# Loss and sticking probabilities from a slit cavity

A slit cavity turns two carbon counts, one from each inner face, into the probability that a radical is lost when it hits a wall. A third reading, the radical fluence at the slit, adds the probability that it sticks. This page works through both inferences for radicals from an acetylene plasma.

## The problem

Two parallel plates are separated by a gap $H$. A long slit of width $w$ in the top plate faces the plasma. Radicals enter through it, and film grows on the two inner faces.

**Premises of the model**

- The plates extend without limit to both sides of the slit. The slit edge is sharp, and $w$ stays constant during the exposure.
- Radicals fly in straight lines between wall impacts, without gas-phase collisions.
- One species enters, C₂H. A radical that sticks adds two carbon atoms to the film, and no deposited carbon leaves again.
- At each impact the radical is lost with probability $b$, where $0<b\le 1$. This loss includes sticking, with probability $s\le b$. The remainder, $b-s$, is conversion into a volatile product that forms no film.
- A radical that isn't lost leaves the wall again as the same species, with a cosine distribution of directions. Both faces have the same $b$ and $s$.

**Conventions.** $C_B$ and $C_T$ are the carbon atoms per unit slit length on the bottom and top inner faces, each summed over the full face on both sides of the slit. $\Phi$ is the number of radicals that enter per unit area of slit opening during the whole exposure. Uncertainties are standard uncertainties, and the errors of different readings are independent.

**Readings.** These values were made up for the exercise and rounded as data are.

| Quantity | Value | Uncertainty | Unit |
|---|---|---|---|
| $C_B$ | 1.46 × 10¹⁶ | 4 × 10¹⁴ | cm⁻¹ |
| $C_T$ | 2.3 × 10¹⁵ | 10¹⁴ | cm⁻¹ |
| $\Phi$ | 3.0 × 10¹⁸ | 3 × 10¹⁷ | cm⁻² |
| $w$ | 40 | taken as exact | µm |
| $H$ | 1.0 | taken as exact | mm |

The carbon calibration has a further relative uncertainty of 5 %. It multiplies $C_B$ and $C_T$ by the same unknown factor.

**Tasks**

1. Infer $b$ and $s$.
2. Bound the error made by ignoring escape through the slit.
3. Carry the errors of the readings through to $b$, $s$ and $s/b$.

## Step 1: count the impacts

An entering radical travels downwards, so its first impact is on the bottom face. If it survives, it flies up to the top face; if it survives there, it flies down again. Leave out escape through the slit for now. The impacts then alternate between bottom and top, and each further impact requires one more survival, with probability $1-b$.

Per entering radical, the mean numbers of impacts are

$$
n_B=\sum_{j=0}^{\infty}(1-b)^{2j}=\frac{1}{1-(1-b)^2},
\qquad
n_T=\sum_{j=0}^{\infty}(1-b)^{2j+1}=(1-b)\,n_B .
$$

The number entering per unit slit length is $\Phi w$. Each impact deposits $2s$ carbon atoms on average, so

$$
C_B=2s\,\Phi w\,n_B,\qquad C_T=2s\,\Phi w\,n_T .
$$

The factor $2s\,\Phi w$ cancels in the ratio:

$$
r\equiv\frac{C_T}{C_B}=1-b .
$$

The ratio therefore fixes $b$ without knowledge of the sticking probability, the fluence or the carbon calibration.

## Step 2: invert for both parameters

The first parameter is $b=1-r$. Inserting $1-b=r$ into the expression for $C_B$ gives the second:

$$
s=\frac{C_B\,(1-r^2)}{2\Phi w}=\frac{C_B^2-C_T^2}{2\Phi w\,C_B}.
$$

Dividing by $b=1-r$ gives the fraction of lost radicals that stick:

$$
\frac{s}{b}=\frac{C_B+C_T}{2\Phi w}.
$$

This is also a direct balance. Without escape, every entering radical is eventually lost, and the fraction $s/b$ of them ends up in the film.

With the readings:

- deposit ratio $r$ = 0.158
- loss probability $b$ = 0.842
- sticking probability $s$ = 0.59
- sticking fraction $s/b$ = 0.70

The inferred values satisfy $s<b$, as the model requires.

## Step 3: bound the escape through the slit

Let $\eta$ be the fraction of all radicals re-emitted by the bottom face that leave through the slit. A radical re-emitted by the top face flies downwards and can't leave this way. The balances for the two faces become

$$
n_T=(1-b)(1-\eta)\,n_B,\qquad n_B=1+(1-b)\,n_T .
$$

The first balance gives $r=(1-b)(1-\eta)$, and hence

$$
b=1-\frac{r}{1-\eta}.
$$

Multiplying the second balance by $2s\,\Phi w$ gives $C_B=2s\,\Phi w+(1-b)C_T$, and hence

$$
s=\frac{C_B}{2\Phi w}\left(1-\frac{r^2}{1-\eta}\right).
$$

Ignoring escape thus makes both inferred probabilities too large when $\eta>0$.

To bound $\eta$, take a point on the bottom face. Cosine emission sends a fraction $\cos\theta/\pi$ into unit solid angle, with $\theta$ measured from the surface normal. At horizontal offsets $x$ across the slit direction and $y$ along it, the distance to the top plane is $\rho=\sqrt{x^2+y^2+H^2}$, and $\cos\theta=H/\rho$. An area element $dA$ of that plane covers the solid angle $\cos\theta\,dA/\rho^2$, so the arrival probability per unit area is $H^2/(\pi\rho^4)$. Integrating along the slit gives

$$
K(x)=\int_{-\infty}^{\infty}\frac{H^2\,dy}{\pi(x^2+y^2+H^2)^2}
=\frac{H^2}{2(x^2+H^2)^{3/2}}\le\frac{1}{2H}.
$$

An opening of width $w$ therefore receives at most the fraction $w/(2H)$, whatever the emission point. The same bound holds for the average over all emission points:

$$
0\le\eta\le\eta_m=\frac{w}{2H}.
$$

Here $\eta_m$ = 0.020. The value of $b$ from Step 2 is too high by at most

$$
\frac{r\,\eta_m}{1-\eta_m},
$$

which is 0.0032. The corresponding bound on the relative excess in $s$ is

$$
\frac{r^2\eta_m}{(1-\eta_m)(1-r^2)},
$$

which is 0.052 %.

## Step 4: carry the errors through

Write $u_B$, $u_T$ and $u_\Phi$ for the relative uncertainties of $C_B$, $C_T$ and $\Phi$, and $u_\kappa$ for that of the common carbon calibration. To first order,

$$
\delta b=r\left(\frac{\delta C_B}{C_B}-\frac{\delta C_T}{C_T}\right),
\qquad
u(b)=(1-b)\sqrt{u_B^2+u_T^2}.
$$

The calibration error is absent because it cancels in $r$. For a given relative uncertainty of the ratio, $u(b)$ is smaller the larger $b$ is. Here the ratio has a relative uncertainty of 5.1 %, while $b$ has one of 0.96 %.

For the sticking probability, differentiate $\ln s$. With $\kappa$ denoting the common calibration factor,

$$
\frac{\delta s}{s}=
\frac{1+r^2}{1-r^2}\frac{\delta C_B}{C_B}
-\frac{2r^2}{1-r^2}\frac{\delta C_T}{C_T}
-\frac{\delta\Phi}{\Phi}
+\frac{\delta\kappa}{\kappa}.
$$

The independent terms add in squares:

$$
\left(\frac{u(s)}{s}\right)^2=
\left(\frac{1+r^2}{1-r^2}\right)^2u_B^2
+\left(\frac{2r^2}{1-r^2}\right)^2u_T^2
+u_\Phi^2+u_\kappa^2 .
$$

The errors of $b$ and $s$ are correlated, since both use $C_B$ and $C_T$. For $s/b$, it is therefore simplest to differentiate its own formula:

$$
\left(\frac{u(s/b)}{s/b}\right)^2=
\frac{u_B^2+r^2u_T^2}{(1+r)^2}+u_\Phi^2+u_\kappa^2 .
$$

The results, with standard uncertainties from the readings, are:

- **$b$ = 0.842 ± 0.008**
- **$s$ = 0.59 ± 0.07**
- **$s/b$ = 0.70 ± 0.08**

The escape bound is a separate, one-sided error. For $b$ it is smaller than the standard uncertainty. More than half of the variance of $s$ comes from the fluence, so a better fluence reading is the first improvement to make for $s$. It would leave $b$ unchanged.

The relative uncertainties of $b$ and $s$ rise steeply towards small $b$, whereas that of $s/b$ stays nearly constant. The curves show the first-order formulas against $b$, with the relative uncertainties held at 2.7 % for $C_B$, 4.3 % for $C_T$, 10 % for $\Phi$ and 5 % for the carbon calibration. At the inferred $b$, marked by the vertical line, the loss probability is by far the best known of the three.

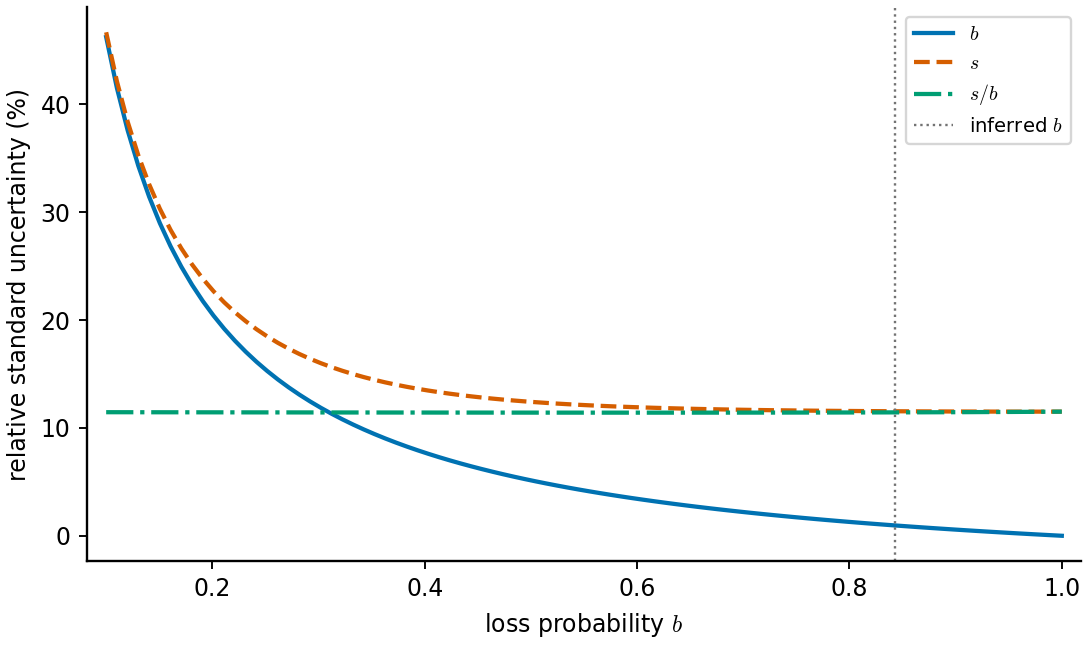

### Check the linear estimate

Raise $C_T$ and lower $C_B$ by one standard uncertainty each. The full formula changes $b$ by −0.0115; the first-order formula gives −0.0112.

## Step 5: test for leftover background

A common factor cancels in the ratio, but a common offset doesn't. Suppose that both readings still contain the same background $d$ per unit slit length. The corrected loss probability is

$$
b_{\rm corr}=1-\frac{C_T-d}{C_B-d}
=b+\frac{b\,d}{C_B-d}.
$$

A made-up residual of 2 × 10¹⁴ cm⁻¹ on each face would make the inferred $b$ too low by 0.012. This exceeds the standard uncertainty of $b$, although the residual is only 1.4 % of $C_B$. The background must therefore be checked on the top face in particular, where the same $d$ is a larger fraction of the signal.

## Try it yourself

**Question.** What relative uncertainty of the deposit ratio is needed for $u(b)$ = 0.005, at the value of $b$ inferred above?

**Answer.** From $u(b)=(1-b)\,u(r)/r$, the requirement is

$$
\frac{u(r)}{r}=\frac{u(b)}{1-b},
$$

which gives 3.2 %. If both faces contribute equally, each carbon count needs a relative uncertainty smaller by $\sqrt2$, or 2.2 %.